QUESTION (20 marks)

A model Al₂O₃ film has thickness 4 nm and area 10⁻⁶ cm². It is divided into cubic cells of assumed edge a = 1 nm, which form n layers and N vertical columns. Layer 1 is the first deposited nanometre. A cell is either sound or defective, and the film breaks down as soon as all n cells of any one column are defective.

A cell in layer i is defective with probability p gᵢ, independently of all other cells. The numbers gᵢ > 0 describe the depth profile, stay fixed during stress and have mean one:

(1/n) Σᵢ gᵢ = 1.

Hence p is the occupancy averaged over depth, and the mean total defect density is p/a³ whatever the profile. Defects are permanent, p rises continuously from zero, and every p gᵢ is at most one. Write G = Πᵢ gᵢ for the product over all layers, and F for the probability that the film has broken down by the time the mean occupancy is p.

(a) Show by counting defective cells that, at low column failure probability,

F = 1 − exp(−N pⁿ G),

that the slope of the Weibull plot does not depend on the profile, and that at fixed p the uniform profile gives the largest F. [7]

(b) Obtain the same three statements from the rate at which columns are completed, without using part (a). [7]

(c) State what each route assumes. [3]

(d) Layer 1 has r times the occupancy of each other layer, with assumed r = 3. The mean occupancy grows with stress time t as p = (t/τ)^α, with assumed α = 0.4 and the same τ for every profile. Compare this film with a uniform one of equal total density, and evaluate F for both at an assumed p = 0.01. [3]

Convention: ln is the natural logarithm, and the Weibull ordinate is W = ln[−ln(1 − F)].

SOLUTION

(a) First route: counting at a fixed occupancy

Step 1. One column. [2]
The cells are independent, so the probability that all n cells of a column are defective is the product of their occupancies:

q = (p g₁)(p g₂)…(p gₙ) = pⁿ G.

Step 2. The whole film. [2]
The film survives if none of its N independent columns is complete:

1 − F = (1 − q)^N, so −ln(1 − F) = −N ln(1 − q).

For 0 < q < 1 the series of the logarithm is

−ln(1 − q) = q + q²/2 + q³/3 + …

The terms after the first are positive, and their sum is at most (q² + q³ + …)/2 = q²/[2(1 − q)]. Replacing −ln(1 − q) by q therefore makes a relative error of at most q/[2(1 − q)], which vanishes as q → 0 for any N. At low q,

F = 1 − exp(−Nq) = 1 − exp(−N pⁿ G).

Step 3. Slope. [1]
Taking logarithms twice gives

W = ln N + n ln p + ln G.

The profile enters through the constant ln G alone. It shifts the line vertically and leaves the slope dW/d(ln p) = n unchanged.

Step 4. Uniform profile. [2]
The function x − 1 − ln x is zero at x = 1. Its derivative 1 − 1/x is negative for 0 < x < 1 and positive for x > 1. Hence ln x ≤ x − 1, with equality at x = 1 alone. Summing over the layers,

ln G = Σᵢ ln gᵢ ≤ Σᵢ (gᵢ − 1) = n − n = 0.

This is the arithmetic-geometric mean inequality for numbers of mean one: G ≤ 1, with equality if and only if every gᵢ = 1. Since F increases with G at fixed p, the uniform profile has the largest F at each p. When p(t) is the same for all profiles, it reaches any chosen F first, so its breakdown is earliest. The unapproximated form F = 1 − (1 − q)^N also increases with q, so this ordering does not need low q.

(b) Second route: the rate of completing columns

Step 1. Completion of one column. [2]
Use p as the clock. While p rises by dp, a cell in layer i becomes defective with probability gᵢ dp. A column is completed in this interval if its last sound cell, in some layer i, becomes defective while the other n − 1 cells are defective already. Two cells changing in the same interval contribute at order dp² and drop out. Summing over the layer of the last cell gives the completion density

c(p) = Σᵢ gᵢ Πⱼ≠ᵢ (p gⱼ) = n pⁿ⁻¹ G,

because each of the n terms equals pⁿ⁻¹ G. The probability that a column has been completed by p is the integral of c from 0 to p, which is Q(p) = pⁿ G.

Step 2. Survival of the film. [2]
Let S = 1 − F. In a surviving film every column is incomplete, and each one is completed at the conditional rate c/(1 − Q). The N columns are independent, so their rates add:

dS/dp = −λ S, λ(p) = N c(p)/[1 − Q(p)], S(0) = 1.

Thus −ln S is the integral of λ from 0 to p. Over this range 1 − Q falls from 1 to its final value 1 − Q(p), so the integral is bounded on both sides:

N Q(p) ≤ −ln S ≤ N Q(p)/[1 − Q(p)].

As Q(p) → 0 the ratio of the two bounds tends to one. At low column failure probability,

S = exp(−N pⁿ G), F = 1 − exp(−N pⁿ G).

Step 3. Slope. [1]
In this limit λ = N n pⁿ⁻¹ G and the accumulated rate is H = −ln S = N pⁿ G. The Weibull slope is

d(ln H)/d(ln p) = pλ/H = n.

The factor G cancels, so the profile does not affect the slope.

Step 4. Uniform profile. [2]
Suppose the profile is not uniform. Since the mean is one, some layer A has g_A > 1 and some layer B has g_B < 1. Move an amount δ from A to B, where δ is the smaller of g_A − 1 and 1 − g_B. The total is unchanged, while the product of the two factors changes by

(g_A − δ)(g_B + δ) − g_A g_B = δ (g_A − g_B − δ).

The bracket equals the larger of g_A − 1 and 1 − g_B, so the change is positive and G rises. Each move brings at least one more layer to the value one. After at most n − 1 moves all layers equal one and G = 1. Every move raised G, so the original profile had G < 1. At each p the uniform film has the larger accumulated rate H, hence the larger F and the earliest breakdown.

(c) What each route assumes [3]

Both routes assume straight vertical columns, independent cells, the same profile in every column, and low column failure probability for the exponential form. Both take gᵢ as independent of p, which is sufficient for the slope n, and compare the profiles at equal p.

The first route uses the occupancies at one instant. By itself it gives the probability that a complete column is present at that instant, with no reference to how the defects arose. Permanence of defects is needed to equate this with the probability that breakdown has already occurred.

The second route uses the history from the start. It needs permanent defects, a continuous rise of p from zero, and a profile that is fixed throughout this rise, since gᵢ dp is the probability of a new defect in each interval.

(d) Excess defects in the first nanometre [3]

The film has n = 4 layers and N = A/a² = 1.00 × 10⁸ columns. Let each layer other than the first have the factor g. Then g₁ = r g, and the mean-one condition r g + (n − 1) g = n gives

g = n/(n − 1 + r) = 0.667, g₁ = n r/(n − 1 + r) = 2.

The product is G = g₁ gⁿ⁻¹ = 0.593, and the Weibull line shifts by ln G = −0.523.

At p = 0.01 both films have the mean defect density p/a³ = 1.00 × 10¹⁹ cm⁻³. The results are:

Uniform profile: F = 0.632
Excess in layer 1: F = 0.447

For the second film q = 5.93 × 10⁻⁹, so the bound q/[2(1 − q)] on the relative error of −ln(1 − F) is 2.96 × 10⁻⁹.

With p = (t/τ)^α the slope against ln t is nα = 1.60 for both films. Equal F requires equal q, that is, equal values of G t^(nα). The ratio of breakdown times at the same F is therefore

t(excess)/t(uniform) = G^(−1/(nα)) = 1.39.

The film with the uneven profile breaks down later because the total is fixed: the excess in layer 1 is paid for by fewer defects in the other layers, and a column needs a defect in every layer.

If instead the other layers keep the occupancy of the uniform film and layer 1 is raised by the factor r, the total density increases and q is multiplied by r. The time ratio then becomes r^(−1/(nα)) = 0.503, which is earlier breakdown. These numbers belong to the model film with its assumed parameters.

Compared with the uniform film, the film with an excess in layer 1 breaks down later if the total density is the same, but earlier if the extra defects are simply added. The figure shows this as W against t/τ on a logarithmic axis, in the limit of low q, with n = 4, N = 1.00 × 10⁸, r = 3 and α = 0.4 held fixed. The three lines are parallel, and their horizontal separations at any chosen F are the time ratios found above.

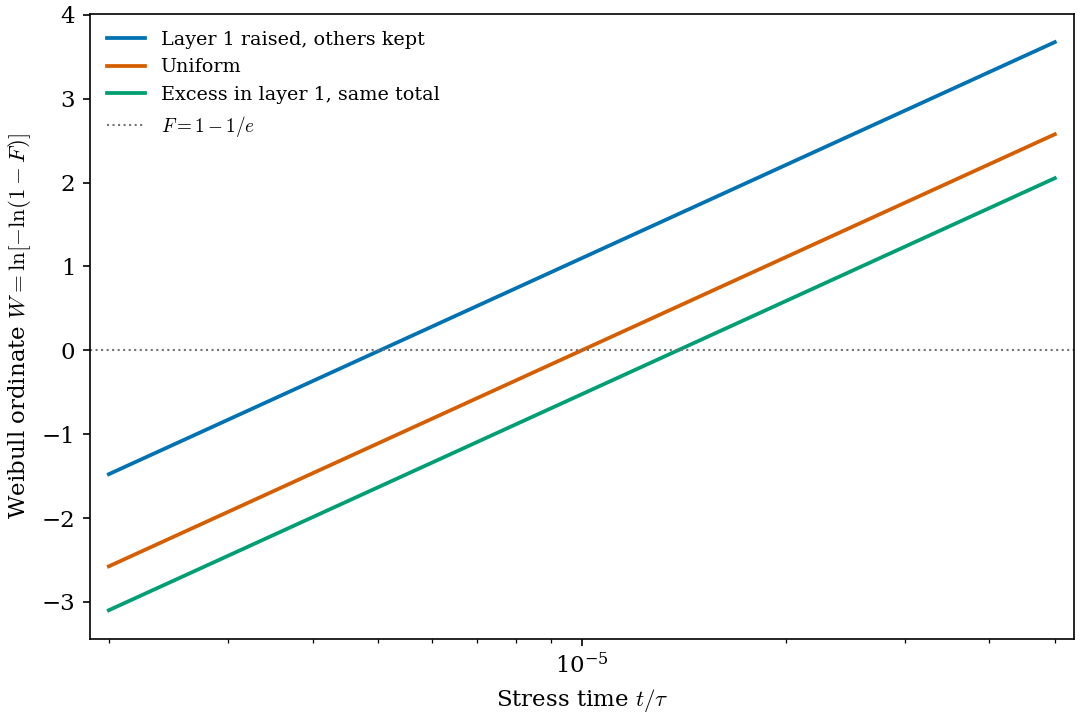

